# A lifetime from a thermometer

How long does an electron stay in a localised state inside an insulating film between two metals? The temperature dependence of the conductance can tell, without a clock. The curves are for a one-dimensional model of independent electrons, with escape widths $\Gamma_L$ and $\Gamma_R$ to the two sides.

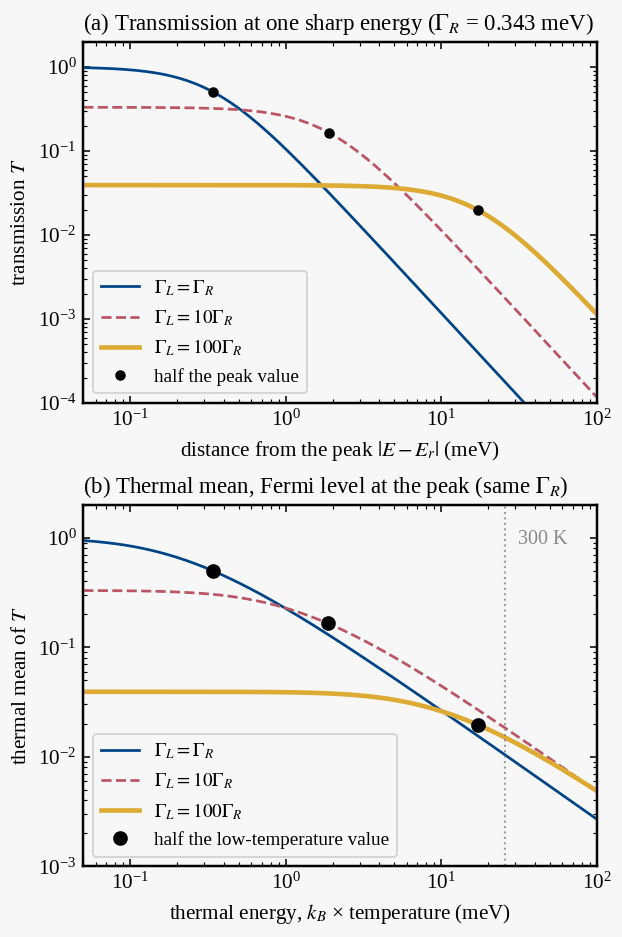

Follow the dashed curve. Its dot in (a) marks half the total width, $\Gamma/2$, where $\Gamma=\Gamma_L+\Gamma_R$. Now go straight down to its dot in (b), where warming has halved the small-bias conductance. Their alignment supplies the conversion:

$$\Gamma\approx 2k_BT_{1/2},\qquad \tau=\frac{\hbar}{\Gamma}\approx\frac{\hbar}{2k_BT_{1/2}}.$$

I read $k_BT_{1/2}=1.9\pm0.1$ meV in (b), a temperature of about 22 K. With $\hbar=0.658$ meV ps,

$$\tau\approx\frac{0.658}{2\times1.9}\ \text{ps}=0.17\pm0.01\ \text{ps}.$$

The same step from the dot on the yellow curve gives about 0.02 ps. Only the temperature of the halving enters, so the conductance needs no absolute calibration.

The conversion requires the Fermi level to stay at the peak and escape into the metals to be the only loss. Strong repulsion between electrons in the state would invalidate it.